\paragraph{The statement, and the assumption examined.}
Spins $s_i=\pm1$ occupy the sites of the square lattice, with energy
\begin{equation}\label{eq:H}
H=-\sum_{\langle ij\rangle}J_{ij}s_is_j-\sum_i h_is_i ,\qquad J_{ij}\ge0 .
\end{equation}
Each nearest-neighbour bond is counted once, the fields $h_i$ are real, and $\beta=1/k_BT$ is finite. Write $\langle\cdot\rangle_\Lambda^\eta$ for the thermal average in a finite box $\Lambda$ with the outside spins fixed to $\eta$. A Gibbs state is a probability measure that has these as its conditional averages in every box. A function is local if it depends on finitely many spins, and increasing if raising a spin does not lower it.

The result has four parts. The plus and minus states bound every Gibbs state; the state is unique if and only if their magnetisations agree at all sites; they cluster; and in their mixture with weights $p$ and $1-p$ the connected correlation tends to $4p(1-p)m^{*2}$, where $m^*$ is the spontaneous magnetisation for uniform coupling. The assumption examined is spin-reversal symmetry, $h_i=0$. We keep the fields until a step requires their absence.

\paragraph{At ``by the FKG inequality'': the fields cancel.}
Let $s\vee s'$ and $s\wedge s'$ be the sitewise maximum and minimum of two configurations. The Fortuin--Kasteleyn--Ginibre (FKG) theorem gives $\langle fg\rangle_\Lambda^\eta\ge\langle f\rangle_\Lambda^\eta\langle g\rangle_\Lambda^\eta$ for increasing $f$ and $g$, provided that
\begin{equation}\label{eq:lattice}
H(s\vee s')+H(s\wedge s')\le H(s)+H(s') .
\end{equation}
A single-site term contributes equally to both sides, because the maximum and the minimum of two numbers have the same sum as the numbers. A bond lowers the left side relative to the right by $4J_{ij}$ if $s_i-s_i'$ and $s_j-s_j'$ have opposite signs, and by zero otherwise. Thus $J_{ij}\ge0$ secures \eqref{eq:lattice} for fields of any size and sign.

\paragraph{At ``the plus state is the largest''.}
Changing the boundary spins from $\eta$ to $+1$ multiplies the Boltzmann weight by
\begin{equation}
G=\exp\Big[\beta\sum_{i\in\Lambda,\;j\notin\Lambda}J_{ij}(1-\eta_j)s_i\Big],
\end{equation}
which is positive and increasing. For increasing $f$ depending on spins in $\Lambda$, FKG gives $\langle f\rangle_\Lambda^+=\langle fG\rangle_\Lambda^\eta/\langle G\rangle_\Lambda^\eta\ge\langle f\rangle_\Lambda^\eta$. An average in a larger box is a weighted mean of the $\langle f\rangle_\Lambda^\eta$, so $\langle f\rangle_\Lambda^+$ does not increase as the box grows, and it has a limit $\langle f\rangle_+$. Every local function is a linear combination of the increasing products $n_X=\prod_{i\in X}n_i$, with $n_i=(1+s_i)/2$ and $X$ finite. The limits therefore define a state, which is a Gibbs state because the interaction has finite range. The minus state is built likewise. Any Gibbs state is also a weighted mean over $\eta$, whence
\begin{equation}\label{eq:order}
\langle f\rangle_-\le\langle f\rangle\le\langle f\rangle_+
\end{equation}
for increasing local $f$. If the plus state is a proper mixture of two Gibbs states, both must reach the upper bound on every $n_X$, and both equal the plus state. It is therefore extremal, and so is the minus state.

\paragraph{At ``unique if and only if'': why single spins suffice.}
Put $m_i^\pm=\langle s_i\rangle_\pm$ and $\Delta_i=m_i^+-m_i^-$. The function $\sum_{i\in X}n_i-n_X$ is increasing, since raising a spin of $X$ adds one to the sum and at most one to the product. Applying \eqref{eq:order} to this function and to $n_X$ gives
\begin{equation}\label{eq:unique}
0\le\langle n_X\rangle_+-\langle n_X\rangle_-\le\frac12\sum_{i\in X}\Delta_i .
\end{equation}
If all $\Delta_i$ vanish, the two bounds in \eqref{eq:order} coincide on every $n_X$ and the Gibbs state is unique. Conversely, a non-zero $\Delta_i$ distinguishes two Gibbs states.

\paragraph{At ``the plus state clusters'': no symmetry is needed.}
Let $C(x)=\langle s_0s_x\rangle-\langle s_0\rangle\langle s_x\rangle$, with a subscript for the state. Choose a box that contains the origin but not $x$. Conditioning on the outside spins and using $n_x\ge0$ gives $\langle n_0n_x\rangle_+\le\langle n_0\rangle_\Lambda^+\langle n_x\rangle_+$. Subtract $\langle n_0\rangle_+\langle n_x\rangle_+$, use $\langle n_x\rangle_+\le1$, and take the lower bound from FKG:
\begin{equation}\label{eq:cluster}
0\le C_+(x)\le2\big(\langle s_0\rangle_\Lambda^+-m_0^+\big).
\end{equation}
As $|x|\to\infty$ the box may grow to fill the lattice, so $C_+(x)\to0$. The same argument with $1-n_i$ gives $C_-(x)\to0$.

\paragraph{At ``$4p(1-p)m^{*2}$'': here the assumption enters.}
In the mixture $\langle\cdot\rangle_p=p\langle\cdot\rangle_++(1-p)\langle\cdot\rangle_-$, with $0<p<1$, the pair average is linear in $p$ while the product of the single-spin averages is quadratic. Their difference is
\begin{equation}\label{eq:mix}
C_p(x)=p\,C_+(x)+(1-p)\,C_-(x)+p(1-p)\,\Delta_0\Delta_x .
\end{equation}
The first two terms vanish at large distance. For uniform coupling and $h_i=0$, translation invariance gives $m_i^+=m^*$ and spin reversal gives $m_i^-=-m^*$. Then $\Delta_i=2m^*$, and $C_p$ tends to the plateau $4p(1-p)m^{*2}$. Equations \eqref{eq:order}--\eqref{eq:mix} hold for arbitrary fields, so dropping the assumption changes this last substitution and leaves the other three parts of the result intact.

\paragraph{At ``after the sublattice flip'': which symmetry survives.}
Take a model layer of Ising antiferromagnet, with spins $\sigma_i=\pm1$ of moment $\mu$ in a uniform field $B_z$ along the spin axis:
\begin{equation}
H=J\sum_{\langle ij\rangle}\sigma_i\sigma_j-h\sum_i\sigma_i ,\qquad J>0,\quad h=\mu B_z .
\end{equation}
Let $\epsilon_i=+1$ on the sublattice A that contains the origin and $\epsilon_i=-1$ on the other sublattice, B. The flip $s_i=\epsilon_i\sigma_i$ produces \eqref{eq:H} with $J_{ij}=J$ and the staggered field $h_i=\epsilon_ih$. The plus and minus states are those selected by the two N\'eel boundary conditions, and ``increasing'' refers to the $s_i$.

For $h\ne0$ spin reversal changes $H$. Reversal combined with a shift by one lattice vector $\hat e$, that is $s_i\to-s_{i+\hat e}$, preserves $H$ and exchanges plus and minus boundaries. Hence $m_i^-=-m_{i+\hat e}^+$. Translations that preserve the sublattices leave each of the two states unchanged, so two numbers $M$ and $u$ describe all the magnetisations:
\begin{equation}\label{eq:Mu}
m_i^\pm=\pm M+\epsilon_iu ,\qquad \langle\sigma_i\rangle_\pm=u\pm\epsilon_iM .
\end{equation}
Here $M$ is the staggered and $u$ the uniform magnetisation per site of the original spins. The part $u$ is common to both states and cancels from $\Delta_i=2M$, which leaves
\begin{equation}\label{eq:plateau}
\lim_{|x|\to\infty}C_p(x)=4p(1-p)M^2 .
\end{equation}
The connected correlation of the original spins is $\epsilon_xC_p(x)$. A shift without reversal changes the sign of $h$ and keeps the plus boundary, so $M$ is even and $u$ is odd in $h$.

The criterion for uniqueness is now $M=0$, which differs from $\langle s_0\rangle_+=0$. In the limiting case $J=0$, for example, the state is unique although $\langle s_0\rangle_+=\tanh\beta h$.

\paragraph{At ``$M$ depends on the field'': the count.}
Starting from all $s_i=+1$, reverse $N_{\mathrm A}$ spins on A and $N_{\mathrm B}$ on B, thereby breaking $L$ bonds. The cost is
\begin{equation}
E=2JL+2h(N_{\mathrm A}-N_{\mathrm B}).
\end{equation}
Each site has four bonds, and each bond inside the reversed set joins A to B, so $4|N_{\mathrm A}-N_{\mathrm B}|\le L$ and $E\ge(2J-|h|/2)L$. We take as premises that $|h|<4J$, which makes this cost positive, and that the temperature is low enough for the cluster expansion to converge. Define
\begin{equation}
t=e^{-4\beta J},\qquad b=\beta h,\qquad a=e^{-2b},\qquad c=e^{2b}.
\end{equation}
A connected reversed set has weight $t^{L/2}a^{N_{\mathrm A}}c^{N_{\mathrm B}}$. If its bounding rectangle has sides of $w$ and $l$ sites, then $L\ge2(w+l)$, so through order $t^4$ the sets with $w+l\le4$ suffice. Per cell of one A and one B site they are the following.

\begin{center}
\begin{tabular}{lcc}
\hline
Reversed set & Number per cell & Weight\\
\hline
single site, on A or on B & 1 each & $t^2a$, $t^2c$\\
neighbouring pair & 4 & $t^3ac$\\
straight or bent triple, centred on B or on A & 6 each & $t^4a^2c$, $t^4ac^2$\\
$2\times2$ square & 2 & $t^4a^2c^2$\\
\hline
\end{tabular}
\end{center}

Two separate sets may neither overlap nor share a bond. In the logarithm of the partition function this exclusion subtracts $\frac12t^4(a^2+c^2)$ for two single reversals on the same site and $4t^4ac$ for two on neighbouring sites. Relative to the all-plus configuration, the logarithm per cell is
\begin{equation}\label{eq:psi}
\begin{split}
\psi={}&t^2(a+c)+4t^3ac\\
&+t^4\Big[6a^2c+6ac^2+2a^2c^2-\tfrac12(a^2+c^2)-4ac\Big]+O(t^5),
\end{split}
\end{equation}
with remainders taken at fixed $b$ here and below. The fraction of reversed spins on A is $\nu_{\mathrm A}=a\,\partial\psi/\partial a$, with $a$ and $c$ independent during the differentiation. Setting $ac=1$ afterwards gives
\begin{equation}
\nu_{\mathrm A}=t^2a+4t^3+t^4(12a+6c-a^2)+O(t^5),
\end{equation}
and $\nu_{\mathrm B}$ follows by exchanging $a$ and $c$. By \eqref{eq:Mu}, $M=1-\nu_{\mathrm A}-\nu_{\mathrm B}$ and $u=\nu_{\mathrm B}-\nu_{\mathrm A}$, so
\begin{equation}\label{eq:M}
M=1-2t^2\cosh2b-8t^3-t^4(36\cosh2b-2\cosh4b)+O(t^5),
\end{equation}
\begin{equation}\label{eq:u}
u=2t^2\sinh2b+t^4(12\sinh2b-2\sinh4b)+O(t^5).
\end{equation}
The $t^3$ term is independent of the field because a reversed pair has no net moment. At $b=0$, \eqref{eq:M} becomes $1-2t^2-8t^3-34t^4$, which agrees through this order with the Onsager--Yang formula, valid for $\sinh2\beta J>1$:
\begin{equation}\label{eq:yang}
m^*=\Big[1-\frac{16t^2}{(1-t)^4}\Big]^{1/8}.
\end{equation}

\paragraph{The first correction, for two readings of $m^*$.}
If $m^*$ keeps its zero-field value, write the plateau \eqref{eq:plateau} as $4p(1-p)m^{*2}(1-\delta)$, where $\delta=1-(M/m^*)^2$ is independent of $p$. With $S=\sinh^2b$, \eqref{eq:M} gives $m^*-M=4t^2S+t^4(56S-16S^2)+O(t^5)$. Dividing by $m^*$ and squaring $M/m^*$ yields
\begin{equation}\label{eq:delta}
\delta=8t^2\sinh^2b\,\Big[1+2t^2\big(8-3\sinh^2b\big)\Big]+O(t^5).
\end{equation}
The first correction is thus a fractional lowering of the plateau by $8e^{-8\beta J}\sinh^2\beta h$, quadratic in a weak field. It is a lowering because the single reversals gained on one sublattice outnumber those lost on the other: $a+c>2$ for $h\ne0$.

If instead $m^*$ is replaced by the one-site value $\langle s_0\rangle_+=M+u$ in the field, the symmetric formula has the relative error $\rho=(1+u/M)^2-1$. Equations \eqref{eq:M} and \eqref{eq:u} give
\begin{equation}\label{eq:rho}
\rho=4t^2\sinh2b\,\Big[1+t^2\big(6+\sinh2b\big)\Big]+O(t^5).
\end{equation}
This error is linear in a weak field, and a site on B gives the same expression with $b\to-b$. At leading order in $t$, $\rho/\delta=\coth b$, whose magnitude exceeds one. To that order, inserting the magnetisation of one sublattice is a larger error than ignoring the field.

\paragraph{A bound that needs no series.}
The monotonicity in the box gives $m_i^+\le\langle s_i\rangle_\Lambda^+$. For a box of one site the right side is $\tanh(4\beta J+\epsilon_ib)$, and the average over the two sublattices is
\begin{equation}\label{eq:bound}
0\le M\le M_1=\frac{1-t^4}{1+2t^2\cosh2b+t^4}.
\end{equation}
The expansion of $M_1$ reproduces the $t^2$ term of \eqref{eq:M}. Wherever $m^*>0$, it follows that $\delta\ge1-(M_1/m^*)^2$, without the premise of convergence.

\paragraph{The size in the model layer.}
Assume $J/k_B={}$50~K and a moment of 3 Bohr magnetons; the numbers that follow belong to this model. At $T={}$70~K the expansion parameter is $t={}$0.0574. Equation \eqref{eq:yang} gives $m^*={}$0.9914, and the series cut after $t^4$ gives 0.9915. The table evaluates \eqref{eq:delta} and \eqref{eq:rho} at three fields, the largest of which has $h/4J={}$0.20.

\begin{center}
\begin{tabular}{ccccc}
\hline
$B_z$ (T) & $b$ & $\delta$, order $t^2$ (\%) & $\delta$, through $t^4$ (\%) & $\rho$, through $t^4$ (\%)\\
\hline
5 & 0.144 & 0.0551 & 0.0579 & 0.393\\
10 & 0.288 & 0.225 & 0.236 & 0.820\\
20 & 0.576 & 0.976 & 1.02 & 1.92\\
\hline
\end{tabular}
\end{center}

In each row the $t^4$ term of $\delta$ is less than a tenth of the leading term, and $\rho$ exceeds $\delta$. At 20~T the series give $M={}$0.9864 and $u={}$0.0095, so the plateau of the equal mixture, $p=1/2$, falls from 0.983 in zero field to 0.973. At the same field \eqref{eq:bound} gives $M_1={}$0.9886, which lies below $m^*$. The loss of spin-reversal symmetry therefore lowers the model's plateau by at least 0.55\,\% according to the FKG bound, and by 1.0\,\% according to the expansion through $t^4$.

How much of the plateau is lost as the field grows? The figure shows the loss $\delta$ from \eqref{eq:delta}, its FKG lower bound $1-(M_1/m^*)^2$ and the one-site error $\rho$ from \eqref{eq:rho} against $B_z$, for the model layer with $J/k_B={}$50~K at $T={}$70~K. The loss starts quadratically and stays below $\rho$, which starts linearly, while the bound is positive, and so guarantees a lowering without the series, only above about 13~T.

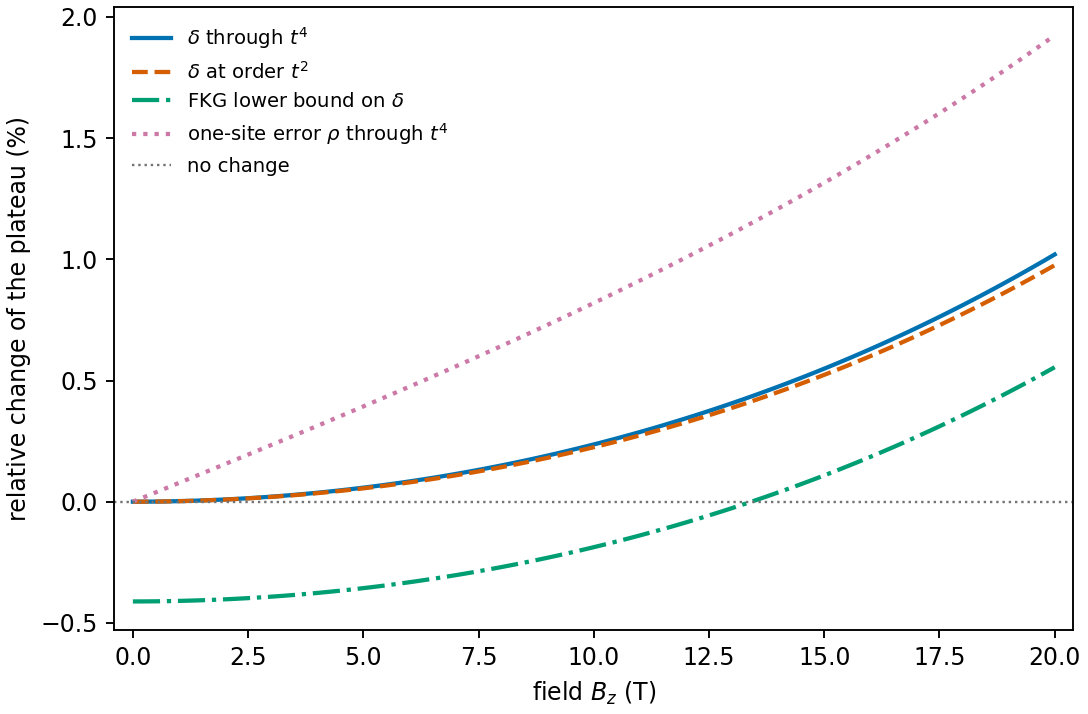

